# Word length and input noise from three signal-to-noise readings

**Lecturer:** A converter with an input range $V$ of 2 V samples a full-scale sine, of amplitude $V/2$, at the rate $f_s$. An ideal digital low-pass filter then passes frequencies below $f_s/(2M)$ with unit gain and removes the rest. The number $M$ is the oversampling ratio, and the sine lies in the passband. The converter has a word length of $N$ bits, and also a coarse mode with three bits fewer over the same range.

Write $S=10\log_{10}\mathrm{SNR}$, where SNR is the power of the sine divided by the noise power after the filter. These readings were made for the exercise and rounded as data are.

| Reading | Bits | $M$ | $S$ (dB) |
|---|---|---|---|
| A | $N$ | 1 | 59.4 |
| B | $N$ | 16 | 71.5 |
| C | $N-3$ | 16 | 55.8 |

Their errors are independent, each with a standard uncertainty $u$ of 0.1 dB that includes the rounding. Find $N$ and the rms noise $\sigma$ at the converter's input.

**Student:** I would start from a quantisation error uniform over one step, but I don't trust that. The error is a fixed function of the input. Why should it be random?

**Lecturer:** In our model we make it random. The step is $\Delta=V/2^N$, and the quantiser returns

$$Q(v)=\Delta\left(\lfloor v/\Delta\rfloor+\tfrac12\right).$$

We take this staircase to continue past the ends of the range, so nothing is clipped. To each input sample $x$ we add a dither $d$, drawn afresh and uniformly over one step of the mode in use, and we subtract it after quantising. The error is

$$e=Q(x+d)-(x+d).$$

This is a sawtooth in $x+d$ with period $\Delta$ and slope $-1$. As $d$ covers one period, $e$ covers the interval from $-\Delta/2$ to $\Delta/2$ once, whatever $x$ is. The error is therefore uniform, independent of the input, and independent from sample to sample.

**Student:** Then its mean is zero, and its power and that of the sine are

$$\langle e^2\rangle=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}e^2\,de=\frac{\Delta^2}{12},\qquad P=\frac1{2\pi}\int_0^{2\pi}\frac{V^2}{4}\sin^2\theta\,d\theta=\frac{V^2}{8}.$$

With $V=2^N\Delta$ their ratio is

$$\mathrm{SNR}_q=\frac{12V^2}{8\Delta^2}=\frac32\,2^{2N}.$$

In decibels that is 6.02 $N$ + 1.76. But $\Delta^2/12$ contains no sampling rate, so how can oversampling help?

**Lecturer:** Your ratio counts the whole Nyquist band, from 0 to $f_s/2$. Independent errors have a flat spectrum over that band, so the filter passes the fraction $1/M$ of their power and all of the sine. For $M=16$ the gain is 12.04 dB, which equals that of two more bits because $16=2^{2\cdot2}$.

**Student:** Then I subtract that gain from reading B and solve for $N$. I get 9.58 bits. Can't I round it and stop?

**Lecturer:** You have set $\sigma=0$. Let the input noise be white, of zero mean, independent of the sine and the dither, and the same in both modes. Its power adds to that of the quantisation error, so with $k$ bits removed

$$\mathrm{SNR}=\frac{M\,V^2/8}{4^k\Delta^2/12+\sigma^2}.$$

Since $\sigma^2$ cannot be negative, your number is a lower bound on $N$. Reading B is reproduced by 11 bits with $\sigma$ = 0.698 mV, and equally by 12 bits with 0.739 mV.

**Student:** I have reading A too. Two readings should fix two unknowns.

**Lecturer:** Define the noise-to-signal ratio referred to the Nyquist band, $r=M\,10^{-S/10}$. The model becomes

$$r=4^kq+w,\qquad q=\frac23\,4^{-N},\qquad w=\frac{8\sigma^2}{V^2}.$$

Both A and B measure $q+w$, because the filter reduces two white noises by the same factor. Their difference tests the $1/M$ law instead. It is 12.1 dB with an uncertainty $\sqrt2\,u$ of 0.14 dB, and it agrees with the predicted 12.04 dB within that uncertainty. We keep A as a check and leave it out of the inversion.

**Student:** So I need a reading that changes one noise and leaves the other alone. In C the step is eight times as large, which gives

$$r_B=q+w,\qquad r_C=64q+w.$$

Solving these, I find

$$q=\frac{r_C-r_B}{63},\qquad w=\frac{64r_B-r_C}{63},$$

$$N=\frac{\ln[2/(3q)]}{\ln4},\qquad \sigma=V\sqrt{\frac w8}.$$

The data give $r_B$ = 1.13 × 10⁻⁶ and $r_C$ = 4.21 × 10⁻⁵, hence $q$ = 6.50 × 10⁻⁷ and $w$ = 4.83 × 10⁻⁷. That makes $N$ = 9.984 and $\sigma$ = 0.491 mV. But a word length has to be an integer. Doesn't this refute the model?

**Lecturer:** To decide that, carry the reading errors through, to first order. With $S$ counted in decibels and $\kappa=(\ln10)/10$, an error $\delta S$ changes $r$ by $\delta r=-\kappa r\,\delta S$. The last two formulas give $\delta N=-\delta q/(q\ln4)$ and $\delta\sigma/\sigma=\delta w/(2w)$. Substituting the linear solutions for $q$ and $w$,

$$\delta N=\frac{\kappa\,(r_C\,\delta S_C-r_B\,\delta S_B)}{63\,q\ln4},\qquad \frac{\delta\sigma}{\sigma}=\frac{\kappa\,(r_C\,\delta S_C-64r_B\,\delta S_B)}{126\,w}.$$

The variances of independent errors add, so the standard uncertainties are

$$u_N=\frac{\kappa u\sqrt{r_C^2+r_B^2}}{63\,q\ln4},\qquad \frac{u_\sigma}{\sigma}=\frac{\kappa u\sqrt{r_C^2+(64r_B)^2}}{126\,w}.$$

Thus $N$ = 9.984 ± 0.017 and $\sigma$ = (0.491 ± 0.016) mV. The integer 10 lies within one standard uncertainty, while 9 and 11 are each more than fifty away. It is a 10-bit converter.

**Student:** Both results came from the same two readings. Are their errors correlated?

**Lecturer:** They are correlated. Multiply $\delta N$ by $\delta\sigma$, average, and divide by $u_Nu_\sigma$ to obtain the correlation coefficient

$$\rho=\frac{r_C^2+64r_B^2}{\sqrt{\left(r_C^2+r_B^2\right)\left(r_C^2+(64r_B)^2\right)}},$$

which is 0.53. Its positive sign means that an overestimate of $N$ tends to come with an overestimate of $\sigma$: less of the noise is assigned to quantisation and more to the input.

**Student:** Then fixing $N=10$ should sharpen $\sigma$. Now $q$ carries no error, and reading B by itself gives $w=r_B-q$ with uncertainty $\kappa u\,r_B$. Since $q/w=\Delta^2/(12\sigma^2)$,

$$\frac{u_\sigma}{\sigma}=\frac{\kappa u}{2}\left(1+\frac{\Delta^2}{12\sigma^2}\right).$$

With $\Delta$ = 1.95 mV, I get $\sigma$ = (0.498 ± 0.013) mV. These parameters predict 59.46 dB for A and 55.89 dB for C, each within $u$ of its reading. Could I measure an arbitrarily small input noise this way?

**Lecturer:** No, because your relative uncertainty grows without bound as $\sigma/\Delta$ falls: $w$ becomes the difference of two nearly equal numbers. For the first-order relative uncertainty to stay below a chosen $\varepsilon>\kappa u/2$, you need

$$\frac{\sigma}{\Delta}>\left[12\left(\frac{2\varepsilon}{\kappa u}-1\right)\right]^{-1/2}.$$

For $\varepsilon=1/10$ the threshold is 0.104, and our converter, at 0.255, lies above it.

**Student:** And how far is this converter from its quantisation limit?

**Lecturer:** For a full-scale sine, no clipping and a white error uniform over one step, $\mathrm{SNR}_q=\tfrac32\,2^{20}$ gives 61.97 dB over the Nyquist band. Oversampling by 16 with the ideal filter raises that limit to 74.01 dB. The input noise lowers it by $10\log_{10}(1+12\sigma^2/\Delta^2)$, which is 2.5 dB, down to the 71.5 dB of reading B.

The plot below shows $S$ against the word length in use, for $M=1$ and $M$ = 16 with $V$ = 2 V and $\sigma$ = 0.498 mV, together with our three readings. Reading C, at 7 bits, lies almost on the line for $\sigma=0$, which rises by 6.02 dB per bit, so it essentially fixes $N$. Reading B, at 10 bits, lies in the bend where both noises matter, and further bits would only bring $S$ towards the 75.1 dB set by the input noise.

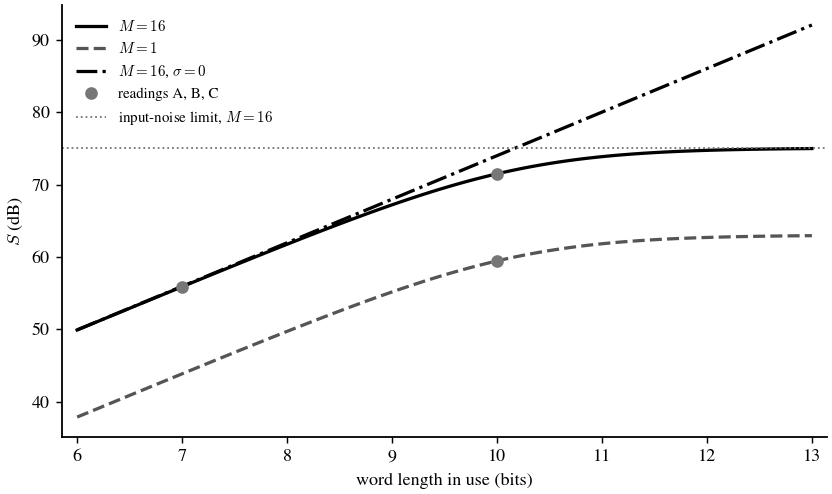

